# Transmission of a symmetry-protected resonant crossing

## The junction

**Lecturer:** Two identical guides run along $x$ and $y$ and meet in a resonant junction at the origin. Ports 1 and 2 lie at negative and positive $x$, ports 3 and 4 at negative and positive $y$. The materials are linear, lossless, nonmagnetic and free of dispersion. The junction and its surroundings have the symmetry of a square, with the mirrors $x\to-x$, $y\to-y$ and $x\leftrightarrow y$. Fields vary as $e^{-i\omega t}$, and parity refers to the out-of-plane magnetic field $H_z$, treated as a scalar function.

Each arm carries one guided mode, even about the axis of that arm. Its incoming and outgoing amplitudes $s_j^+$ and $s_j^-$ are proportional to $H_z$ at a reference plane and are normalised so that $|s_j^\pm|^2$ is a power. The mirrors then permute the ports without changes of sign.

**Student:** And what is inside the junction?

**Lecturer:** Two modes. Mode X is odd in $x$ and even in $y$. Mode Y is its image in the diagonal mirror, so it is even in $x$, odd in $y$, and has the same frequency $\omega_0$. Their opposite parities make them orthogonal. With no incoming wave, a mode of energy $W$ sends a power $P_e$ into the guides and radiates a power $P_0$. We define the external, radiation-limited and loaded quality factors by

$$Q_e=\frac{\omega_0W}{P_e},\qquad Q_0=\frac{\omega_0W}{P_0},\qquad \frac1Q=\frac1{Q_e}+\frac1{Q_0}.\tag{1}$$

One more premise is that these modes are the sole path between ports: when they are unexcited, each port reflects completely. The reference planes are placed so that this background reflection is $-1$, taken as constant over the band.

For a wave entering port 1, call the reflected amplitude ratio $\rho$, the through ratio $\tau$, and the ratio into either side arm $\chi$. The claim is

$$\chi=0,\qquad T_{\rm peak}=|\tau(\omega_0)|^2=\left(1-\frac{Q}{Q_0}\right)^2.\tag{2}$$

**Student:** I doubt both parts. By (1), a fraction $Q/Q_0$ of the stored energy is radiated, so I expect $1-Q/Q_0$ without a square. And why should mirrors stop light from turning a corner?

## First route: mode amplitudes in time

**Lecturer:** Give mode X a real profile and an amplitude $a$, with $|a|^2=W$. Assume that its envelope changes slowly on the scale of an optical period, so that it obeys a first-order equation with constant coefficients:

$$\frac{da}{dt}=(-i\omega_0-\gamma)\,a+\sum_j\kappa_js_j^+,\qquad s_j^-=-s_j^++d_ja.\tag{3}$$

Mode Y has an equation of the same form and adds its own term to $s_j^-$. Energy decays at twice the rate of amplitude, so (1) gives $\gamma=\gamma_e+\gamma_0$, with $\gamma_e=\omega_0/2Q_e$ and $\gamma_0=\omega_0/2Q_0$.

Now apply the mirror $x\to-x$. It reverses $a$, exchanges ports 1 and 2, and leaves ports 3 and 4 in place. The mirrored state must solve the same equations, so

$$d_2=-d_1,\qquad d_3=-d_3=0,\qquad d_4=-d_4=0.$$

The same holds for the $\kappa_j$. Write $d_1=d$ and $\kappa_1=\kappa$. The mirror $y\to-y$ disconnects mode Y from ports 1 and 2 in the same way.

**Student:** Both modes radiate. Could X not feed Y through the radiation field?

**Lecturer:** Any such feeding is a term proportional to $a$ in the equation for Y. Under $x\to-x$ that term changes sign while the amplitude of Y does not, so its coefficient is zero. A wave from port 1 therefore drives X, leaves Y empty, and has no way into ports 3 and 4. That gives $\chi=0$ at every frequency for which (3) is assumed.

**Student:** You still have two unknown complex couplings.

**Lecturer:** Switch off the radiation for a moment and let the mode decay with no input. It loses energy at the rate $2\gamma_e|a|^2$, and the two ports carry away $2|d|^2|a|^2$. Energy conservation gives $|d|^2=\gamma_e$.

Next reverse this solution in time, which conjugates the amplitudes and exchanges incoming with outgoing waves. The reversed mode amplitude $\tilde a$ grows as $e^{(-i\omega_0+\gamma_e)t}$, it is fed by $s_j^+=d_j^*\tilde a$, and nothing comes out. Inserting this into the two equations (3) gives

$$2\gamma_e=2\kappa d^*,\qquad 0=-d^*+d.$$

So $d$ is real and $\kappa=d$. Choosing the sign of the mode profile, we have $\kappa=d=\sqrt{\gamma_e}$. We restore the radiation under the premise that it adds $\gamma_0$ to the decay rate and changes neither the couplings nor the background.

Drive port 1 at the frequency $\omega=\omega_0+\Delta$. The steady state of (3) is

$$a=\frac{\sqrt{\gamma_e}\,s_1^+}{\gamma-i\Delta},\qquad \tau=-\frac{\gamma_e}{\gamma-i\Delta},\qquad \rho=-1+\frac{\gamma_e}{\gamma-i\Delta}.$$

Since $\gamma_e/\gamma=1-\gamma_0/\gamma=1-Q/Q_0$, the transmitted fraction is

$$T_1(\omega)=\frac{(1-Q/Q_0)^2}{1+(2Q\Delta/\omega_0)^2}.\tag{4}$$

Its maximum lies at $\Delta=0$ and equals (2).

**Student:** Then where did my argument go wrong?

**Lecturer:** It describes a free decay, in which the mode is already filled. In transmission the mode has to be filled through a port too. On resonance its energy is $\gamma_e|s_1^+|^2/\gamma^2$, and port 2 receives $\gamma_e$ times that energy, so the ratio $\gamma_e/\gamma$ enters twice. The reflected fraction is $|\rho|^2=(Q/Q_0)^2$, and the radiated fraction is $2\gamma_0|a|^2/|s_1^+|^2$. With $q=Q/Q_0$, transmission, reflection and radiation add up as

$$(1-q)^2+q^2+2q(1-q)=1.\tag{5}$$

## Second route: symmetry channels and Poynting's theorem

**Student:** A broadband crossing has a low $Q$, and you assumed a slow envelope. You also fixed the couplings with the radiation switched off. Can you do without both steps?

**Lecturer:** Yes. Work at one frequency and begin with the scattering matrix, defined by $s_j^-=\sum_kS_{jk}s_k^+$. The symmetry of the square makes all four ports equivalent, and it makes the two side arms of any port equivalent. Hence

$$S=\begin{pmatrix}\rho&\tau&\chi&\chi\\ \tau&\rho&\chi&\chi\\ \chi&\chi&\rho&\tau\\ \chi&\chi&\tau&\rho\end{pmatrix}.$$

Four input patterns, which we call channels, are eigenvectors of this matrix:

| Channel | Pattern on ports 1 to 4 | Parity in $x$, $y$ | Eigenvalue |
|---|---|---|---|
| A | $(1,1,1,1)$ | even, even | $S_A=\rho+\tau+2\chi$ |
| B | $(1,1,-1,-1)$ | even, even | $S_B=\rho+\tau-2\chi$ |
| E$_x$ | $(1,-1,0,0)$ | odd, even | $S_E=\rho-\tau$ |
| E$_y$ | $(0,0,1,-1)$ | even, odd | $S_E=\rho-\tau$ |

Solving for the matrix elements gives

$$\chi=\frac{S_A-S_B}{4},\qquad \tau=\frac{S_A+S_B-2S_E}{4},\qquad \rho=\frac{S_A+S_B+2S_E}{4}.\tag{6}$$

The problem has become three reflection problems.

**Student:** But you need the fields to find those eigenvalues.

**Lecturer:** At a reference plane the transverse magnetic field is proportional to $u=s^++s^-$. The transverse electric field is proportional to $v=s^+-s^-$, because it changes sign relative to the magnetic field when a wave reverses direction. The complex power entering the port is $vu^*$, whose real part is $|s^+|^2-|s^-|^2$.

The premise of this route is that the magnetic field in the junction, reference planes included, is a combination of the profiles of X and Y, with shapes independent of frequency. We calculate the stored energies from that field and obtain $v$ from the power balance.

Channels A and B are even under both axial mirrors, whereas each mode is odd under one. These channels excite neither mode, so they have $u=0$. Thus $S_A=S_B=-1$, which is the background reflection, and (6) gives $\chi=0$.

**Student:** And the odd channel?

**Lecturer:** Channel E$_x$ excites X. Let $u$ and $v$ be the values at port 1; both are reversed at port 2, so each port supplies $vu^*$. Enclose the junction in a surface that contains the reference planes, and take the flux through the rest of that surface to be real and equal to $P_0$. The complex Poynting theorem for lossless media gives

$$2vu^*=P_0-2i\omega\,(W_m-W_e),\tag{7}$$

where $W_m$ and $W_e$ are the time-averaged magnetic and electric energies.

With a fixed profile, $W_m=\ell|u|^2$ for some constant $\ell$. Ampère's law, $\mathbf E=i\nabla\times\mathbf H/\omega\varepsilon$ with $\varepsilon$ the permittivity, makes $W_e$ proportional to $|u|^2/\omega^2$. The resonance $\omega_0$ is the frequency at which the two energies are equal, so

$$W_e=\frac{\omega_0^2}{\omega^2}\,\ell|u|^2.$$

At resonance the total energy is $W=2\ell|u|^2$, and (1) gives $P_0=2\omega_0\ell|u|^2/Q_0$. We take $P_0/|u|^2$ to be independent of frequency. With no incoming wave, $u=s^-$ and the two guides carry away $P_e=2|u|^2$, so (1) also gives $Q_e=\omega_0\ell$.

Dividing (7) by $2|u|^2$ yields the normalised impedance of the channel:

$$z=\frac vu=Q_e\left(\frac1{Q_0}-i\xi\right),\qquad \xi=\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}.$$

From the definitions of $u$ and $v$, $S_E=(1-z)/(1+z)$. Equation (6) then gives $\rho=-z/(1+z)$ and

$$\tau=-\frac1{1+z}=-\frac{Q/Q_e}{1-iQ\xi}.$$

Because $Q/Q_e=1-Q/Q_0$,

$$T_2(\omega)=\frac{(1-Q/Q_0)^2}{1+Q^2\xi^2}.\tag{8}$$

The maximum lies at $\xi=0$, that is at $\omega_0$, and equals (2). No expansion in $1/Q$ was made.

**Student:** Is this $Q$ the same as the one that set the decay rate before?

**Lecturer:** A free oscillation has an outgoing wave without an incoming one, so it satisfies $1+z=0$. For $Q>1/2$ the roots are

$$\frac{\omega}{\omega_0}=\pm\sqrt{1-\frac1{4Q^2}}-\frac{i}{2Q}.$$

The energy decays at the rate $\omega_0/Q$, which is the $2\gamma$ of the first route. The half-power points of (8), where $Q\xi=\pm1$, lie at

$$\frac{\omega_\pm}{\omega_0}=\sqrt{1+\frac1{4Q^2}}\pm\frac1{2Q}.$$

Their separation is $\omega_0/Q$, the same as for (4). Since $\omega_+\omega_-=\omega_0^2$, their separation in vacuum wavelength is $\lambda_0/Q$, where $\lambda_0$ is the resonant wavelength.

## A broadband strip crossing

**Student:** What does that give for a silicon strip crossing?

**Lecturer:** Model it as a junction that obeys our premises, with $Q$ = 10, $Q_0$ = 500 and an assumed resonant wavelength of 1550 nm. Then $Q_e$ = 10.20. On resonance the model transmits a fraction 0.9604, an insertion loss of 0.175 dB. By (5), it reflects 4.00 × 10⁻⁴ and radiates 0.0392. The half-power width from (8) is 155 nm.

**Student:** Yet (4) and (8) are different functions.

**Lecturer:** They are related by the identity

$$\xi=\frac{2\Delta}{\omega_0}\left(1-\frac{\Delta}{2\omega}\right),$$

so (8) turns into (4) when $\xi$ is kept to first order in $\Delta/\omega_0$. At $\Delta=\pm\omega_0/2Q$, equation (4) gives 0.480 on both sides. Equation (8) gives 0.492 above the resonance and 0.468 below it. The two routes share the peak height and the full width in frequency, and they differ in the shape of the flanks.

Keeping $\xi$ only to first order makes the line symmetric about $\omega_0$, as the plot of $T_1$ from (4) and $T_2$ from (8) shows for our crossing with $Q$ = 10 and for a broader one with $Q$ = 3, both with $Q_0$ = 500. In each pair the curves meet at the peak, and $T_2$ lies below $T_1$ on the low-frequency side and above it on the high-frequency side. The gap is small for our crossing and grows at the lower $Q$, where the envelope is no longer slow.

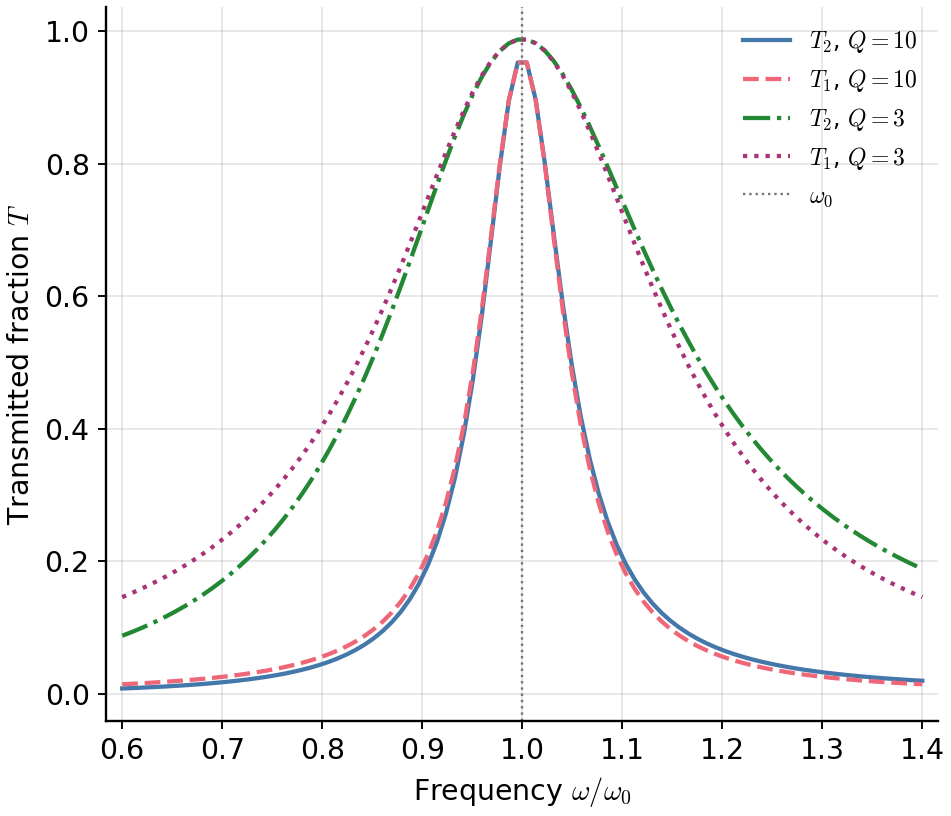

## What each route assumes

**Student:** Then list the premises side by side.

**Lecturer:** Both routes assume linear lossless materials, one even guided mode per arm, two junction modes of the stated parities, and no other path between ports. They differ as follows.

| | First route | Second route |
|---|---|---|
| Symmetry used | The two axial mirrors | The full symmetry of the square |
| Description of the resonance | Slow envelope, first-order equation with constant coefficients | Magnetic profile independent of frequency |
| Link between mode and ports | Energy conservation and time reversal without radiation | Complex Poynting theorem with radiation present |
| Radiation | An added decay rate that leaves couplings and background unchanged | A real flux with constant $P_0/\vert u\vert^2$ |
| Background reflection | Set to $-1$ in (3) | Follows from $u=0$ in channels A and B |

**Student:** The first route never used the diagonal mirror to remove the crosstalk. Is the degeneracy needed at all?

**Lecturer:** Not for $\chi=0$. With the two axial mirrors and the same background, each guide has its own resonance and obeys (2) with its own $Q$ and $Q_0$. The diagonal mirror makes the two passbands coincide.

**Student:** And by (6), symmetry alone does not remove the crosstalk either.

**Lecturer:** Correct. Symmetry forbids crosstalk through X and Y, while $\chi=0$ requires $S_A=S_B$, which we obtained from the premise that there is no other path. To see its effect, keep the full symmetry and keep $S_E$, but let the even channels reflect with different phases, $S_A=-e^{i\phi}$ and $S_B=-e^{-i\phi}$. On resonance $S_E=1-2Q/Q_0$, so (6) gives

$$|\chi|^2=\frac{\sin^2\phi}{4},\qquad |\tau(\omega_0)|^2=\left(1-\frac{Q}{Q_0}-\sin^2\frac\phi2\right)^2.$$

For an assumed $\phi$ = 0.1 rad, the model crossing has a crosstalk of −26.0 dB into each side arm and transmits 0.9555 at $\omega_0$. At $\phi=0$ the crosstalk vanishes and the transmission returns to $(1-Q/Q_0)^2$.